# Local dephasing self-energy as a Büttiker probe: response of a resonant tunnelling diode

## Statement

Let a conductor between contacts $L$ and $R$ have one site $p$ with the local elastic self-energies

$$\Sigma_p^{r}(E)=D\,G_{pp}^{r}(E),\qquad \Sigma_p^{<}(E)=D\,G_{pp}^{<}(E),\qquad D>0 .$$

This site acts as a third terminal whose net current vanishes at each energy. If the Hamiltonian is real and symmetric, the transmission between the contacts is

$$T_{\rm eff}=T_{LR}+\frac{T_{Lp}T_{pR}}{T_{Lp}+T_{pR}} .$$

For one level $\varepsilon$ with contact widths $\Gamma_L,\Gamma_R$, their sum $\Gamma=\Gamma_L+\Gamma_R$, and a constant probe width $\gamma$,

$$T_{\rm eff}(E)=\frac{\Gamma_L\Gamma_R\,(1+\gamma/\Gamma)}{(E-\varepsilon)^2+(\Gamma+\gamma)^2/4},\qquad \int_{-\infty}^{\infty}T_{\rm eff}\,dE=\frac{2\pi\Gamma_L\Gamma_R}{\Gamma}.$$

Dephasing widens the resonance to the full width $w=\Gamma+\gamma$ and lowers its peak to

$$P=\frac{4\Gamma_L\Gamma_R}{\Gamma(\Gamma+\gamma)},$$

while its area does not depend on $\gamma$.

The current of one spin-degenerate transverse mode is

$$I=\frac{2e}{h}\int T_{\rm eff}(f_L-f_R)\,dE=\frac{2e}{\hbar}\,\frac{\Gamma_L\Gamma_R}{\Gamma}\,(F_L-F_R),$$

$$F_\alpha=\frac12-\frac1\pi\,{\rm Im}\,\psi\!\left(\frac12+\frac{w/2+i\delta_\alpha}{2\pi k_BT}\right),\qquad \delta_\alpha=\varepsilon-\mu_\alpha .$$

Here $\psi$ is the digamma function and $F_\alpha$ is the Fermi function $f_\alpha$ averaged over the normalised resonance. Two rules of sign follow:

- **Width.** A larger $w$ raises $F_\alpha$ if the level lies above $\mu_\alpha$, lowers it if the level lies below, and leaves it at $1/2$ if they coincide.
- **Temperature.** At fixed $w$, a larger $T$ acts on $F_\alpha$ with the same signs.

**Conventions.** $e>0$; $I$ is the magnitude of the current when electrons flow from emitter $L$ to collector $R$. Widths are energies, $\Gamma_\alpha=i(\Sigma^r_\alpha-\Sigma^a_\alpha)$, and $\Sigma^<_\alpha=if_\alpha\Gamma_\alpha$. The spectral function is $A=i(G^r-G^a)$.

## The question

A model double-barrier diode of the InGaAs/AlAs kind is held at 300 K and a bias of 0.3 V, so that $\mu_L-\mu_R=eV$. One transverse mode and one quasi-bound level carry the current. The contact widths do not depend on energy, and the probe does not mix transverse modes.

The assumed parameters are $\Gamma_L=$ 2 meV, $\Gamma_R=$ 4 meV, $\gamma=$ 4 meV, and a level 50 meV below $\mu_L$. The level then lies between the two chemical potentials. The model has

- a full width $w=$ 10.0 meV,
- a peak transmission $P=$ 0.533,
- a current $I=$ 0.546 µA.

How do the peak and the current respond when one of the following is changed and every other parameter is held?

1. The dephasing width rises to 12 meV.
2. The emitter barrier is made 0.3 nm thicker.
3. The collector barrier, instead, is made 0.3 nm thicker.
4. The temperature falls to 77 K.
5. The level is raised by 100 meV, and the dephasing change is then repeated.

For the barriers, each contact width is taken proportional to $e^{-2\kappa b}$, where $b$ is the barrier thickness and $\kappa=$ 1.5 nm⁻¹ is an assumed decay constant.

## Answers

### 1. More dephasing

**Reasoning.** The peak varies as $1/(\Gamma+\gamma)$, so it must fall. The prefactor of the current contains no $\gamma$; the current can change through $F_L-F_R$ alone. The level lies below $\mu_L$ and above $\mu_R$, so broadening lowers $F_L$ and raises $F_R$. The current must fall too.

Its size follows to first order from

$$\frac{\partial F_\alpha}{\partial w}=-\frac{1}{4\pi^2k_BT}\,{\rm Im}\,\psi'\!\left(\frac12+\frac{w/2+i\delta_\alpha}{2\pi k_BT}\right).$$

Multiplying the difference of the two slopes by the change of $\gamma$ and dividing by $F_L-F_R$ predicts a current change of −2.99 %.

**Calculation.** The peak goes from 0.533 to 0.296, a change of −44.4 %. The current changes by −2.89 %. The relative loss of current is less than a tenth of the relative loss of peak transmission.

The path of the electrons changes more than the current does. The coherent share of the transmission is $T_{LR}/T_{\rm eff}=\Gamma/(\Gamma+\gamma)$, which falls from 0.600 to 0.333. The part lost from direct transmission returns through the probe, spread over a wider range of energy.

### 2. A thicker emitter barrier

**Reasoning.** The emitter width shrinks to 0.813 meV. The prefactor $\Gamma_L\Gamma_R/\Gamma=(1/\Gamma_L+1/\Gamma_R)^{-1}$ is a series combination, so it falls, by the factor 0.507.

The resonance also narrows, which raises $F_L-F_R$. This gain has a ceiling: for a level between the chemical potentials, $F_L-F_R$ stays below its zero-width limit $f_L(\varepsilon)-f_R(\varepsilon)$. The ratio of new to old current must therefore lie between 0.507 and 0.527. 

**Calculation.** The current ratio is 0.509, a change of −49.1 %. The peak changes by −42.5 %.

### 3. A thicker collector barrier

**Reasoning for the current.** The same increase of thickness reduces $\Gamma_R$ to 1.63 meV. The prefactor falls by the factor 0.673. This is a weaker loss than in case 2, because the collector width was the larger one and contributed less to the series sum. With the same ceiling, the current ratio must lie between 0.673 and 0.699.

**Reasoning for the peak.** Here the sign depends on dephasing. Dividing numerator and denominator of $P$ by $\Gamma_R$ gives

$$P=\frac{4\Gamma_L}{\Gamma_R+2\Gamma_L+\gamma+\Gamma_L(\Gamma_L+\gamma)/\Gamma_R}.$$

The peak is largest at

$$\Gamma_R^{*}=\sqrt{\Gamma_L(\Gamma_L+\gamma)},$$

and it takes equal values at two collector widths whose product is $\Gamma_L(\Gamma_L+\gamma)$. Without dephasing the optimum is the symmetric diode, $\Gamma_R=\Gamma_L$. With dephasing it has a wider collector coupling, here 3.46 meV.

Reducing $\Gamma_R$ from its starting value first raises the peak, then lowers it. The peak is back at its starting value when $\Gamma_R=$ 3.00 meV. The thickened barrier goes beyond that point, so the peak falls. For $\gamma=0$ the corresponding point would be 1.00 meV, which the thickened barrier does not reach, so the peak would rise.

**Calculation.** The current changes by −32.1 %. The peak changes by −11.8 % with dephasing and by 11.3 % without it. A prediction from coherent matching alone would have the wrong sign.

With dephasing ($\gamma=$ 4 meV) and without it ($\gamma=0$), the peak transmission is plotted against the collector width $\Gamma_R$, at fixed $\Gamma_L=$ 2 meV. Dephasing lowers the curve and moves its maximum to a wider collector coupling. Between the starting and the thickened barrier, the peak therefore has a net fall with dephasing and a net rise without it.

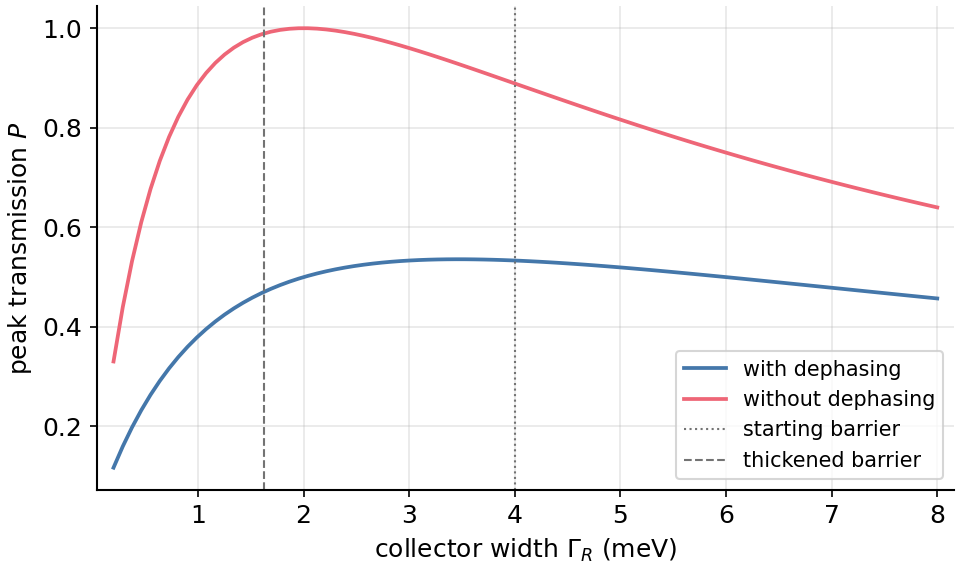

### 4. Cooling

**Reasoning.** With $\gamma$ held, $T_{\rm eff}$ contains no temperature, so the peak and the width stay as they are. The level lies below $\mu_L$ and above $\mu_R$; cooling therefore raises $F_L$ and lowers $F_R$. The current must rise. Replacing each $F_\alpha$ by the zero-width value $f_\alpha(\varepsilon)$ estimates the rise as 14.4 %.

**Calculation.** With the full width retained, the current rises by 14.1 %.

### 5. Dephasing with the level above the emitter chemical potential

**Reasoning.** The raised level lies above both chemical potentials. More dephasing now raises both $F_L$ and $F_R$, so the sign of the current change depends on which rises faster. At the starting width, the slope $\partial F_L/\partial w$ is 2.48 eV⁻¹ and $\partial F_R/\partial w$ is 0.464 eV⁻¹. The emitter term wins, and the current should rise, by 10.9 % to first order.

**Calculation.** Raising the level first reduces the current to 0.0960 µA. Increasing $\gamma$ from 4 to 12 meV then changes it by 10.3 %. The peak transmission falls by the same fraction as in case 1. The same dephasing thus lowers the current in one position of the level and raises it in the other.

### Summary of the responses

Each change is relative to the starting diode, except in the last row, where the reference is the diode with the raised level.

| Change | Peak transmission, change in % | Current, change in % |
|---|---:|---:|
| More dephasing | −44.4 | −2.89 |
| Thicker emitter barrier | −42.5 | −49.1 |
| Thicker collector barrier | −11.8 | −32.1 |
| Cooling | 0 | 14.1 |
| More dephasing, level raised | −44.4 | 10.3 |

## Proofs

### The probe carries no current at any energy

Per unit energy, the net electron flow into the conductor from terminal $\alpha$ is proportional to

$$i_\alpha={\rm Tr}\left[\Sigma_\alpha^{<}G^{>}-\Sigma_\alpha^{>}G^{<}\right].$$

For any of these functions $X^>-X^<=X^r-X^a$. The two given self-energies therefore imply $\Sigma_p^>=DG_{pp}^>$, and

$$i_p=D\left(G_{pp}^{<}G_{pp}^{>}-G_{pp}^{>}G_{pp}^{<}\right)=0 ,$$

because the factors are numbers. The site has the width $\gamma(E)=i(\Sigma_p^r-\Sigma_p^a)=DA_{pp}(E)$. Writing $\Sigma_p^<=if_p\gamma$ defines its occupation $f_p=G_{pp}^</(iA_{pp})$. These are the width and the occupation of a terminal.

### Elimination of the probe

With $G^<=G^r\Sigma^<G^a$ and $A=G^r\left(\sum_\beta\Gamma_\beta\right)G^a$, where $\Gamma_p$ is $\gamma$ on site $p$ and zero elsewhere, the flow becomes

$$i_\alpha=\sum_\beta T_{\alpha\beta}(f_\alpha-f_\beta),\qquad T_{\alpha\beta}={\rm Tr}\left[\Gamma_\alpha G^r\Gamma_\beta G^a\right].$$

The condition $i_p=0$ gives

$$f_p=\frac{T_{pL}f_L+T_{pR}f_R}{T_{pL}+T_{pR}} .$$

Inserting it into $i_L$ leaves

$$i_L=\left[T_{LR}+\frac{T_{Lp}T_{pR}}{T_{pL}+T_{pR}}\right](f_L-f_R).$$

For a real symmetric Hamiltonian and diagonal self-energies, $G^r$ is symmetric and $T_{pL}=T_{Lp}$. This is the stated formula. Each $T_{\alpha\beta}$ contains the probe width through $G^r$.

### One level

Now $T_{\alpha\beta}=\Gamma_\alpha\Gamma_\beta|G^r|^2$, with $\gamma$ as the width of the probe. Hence

$$T_{\rm eff}=\Gamma_L\Gamma_R|G^r|^2+\frac{\Gamma_L\gamma^2\Gamma_R|G^r|^4}{\gamma\Gamma|G^r|^2}=\Gamma_L\Gamma_R|G^r|^2\left(1+\frac{\gamma}{\Gamma}\right).$$

The constant-width model sets $\Sigma_p^r=-i\gamma/2$ and $\Sigma_p^{<}=(\gamma/A)G^{<}$. The coefficient $\gamma/A$ takes the place of $D$ in the proof of zero current, which remains valid at each energy. Then $G^r=[E-\varepsilon+i(\Gamma+\gamma)/2]^{-1}$, which gives the stated Lorentzian. The integral $\int dE\,[(E-\varepsilon)^2+w^2/4]^{-1}=2\pi/w$ gives its area.

The area has a wider basis. Since $A=|G^r|^2(\Gamma+\gamma)$,

$$T_{\rm eff}(E)=\frac{\Gamma_L\Gamma_R}{\Gamma}A(E),$$

even if $\gamma$ depends on energy. The sum rule $\int A\,dE=2\pi$ holds when $G^r$ is analytic in the upper half-plane and tends to $1/E$ at large $|E|$. The causal solution for constant $D$ has both properties, so its area is the same, although its line is no longer the Lorentzian above. At resonance its width obeys $\gamma(\Gamma+\gamma)=4D$, or

$$\gamma(\varepsilon)=-\frac{\Gamma}{2}+\sqrt{\frac{\Gamma^2}{4}+4D}.$$

### The thermal average

Let $x=\delta_\alpha/k_BT$ and $q=w/(2k_BT)$. The Fermi function has the expansion

$$f=\frac12-\sum_{n=0}^{\infty}\frac{2x}{x^2+[(2n+1)\pi]^2}.$$

Each term is the real part of a function $2/(x+ia_n)$ with $a_n=(2n+1)\pi$, analytic in the upper half-plane. Averaging over a Lorentzian of half-width $q$ replaces $a_n$ by $a_n+q$:

$$F_\alpha=\frac12-\sum_{n=0}^{\infty}\frac{2x}{x^2+[(2n+1)\pi+q]^2}.$$

The series ${\rm Im}\,\psi(u+iv)=\sum_n v/[(n+u)^2+v^2]$ turns this into the digamma formula. Every denominator grows with $q$, which proves the rule for the width. It also proves the ceiling used for the barriers: with $\delta_L<0<\delta_R$, the difference $F_L-F_R$ decreases as $w$ grows from zero.

For the temperature, write the Fermi function as an average of unit steps at $\mu_\alpha+k_BTy$ with the even weight $s(y)=1/[4\cosh^2(y/2)]$. If $\mathcal L(v)=(w/2\pi)/(v^2+w^2/4)$, then

$$\frac{\partial F_\alpha}{\partial(k_BT)}=\int_0^\infty y\,s(y)\left[\mathcal L(\delta_\alpha-k_BTy)-\mathcal L(\delta_\alpha+k_BTy)\right]dy .$$

The bracket has the sign of $\delta_\alpha$, because $\mathcal L$ decreases with $|v|$. This proves the rule for the temperature.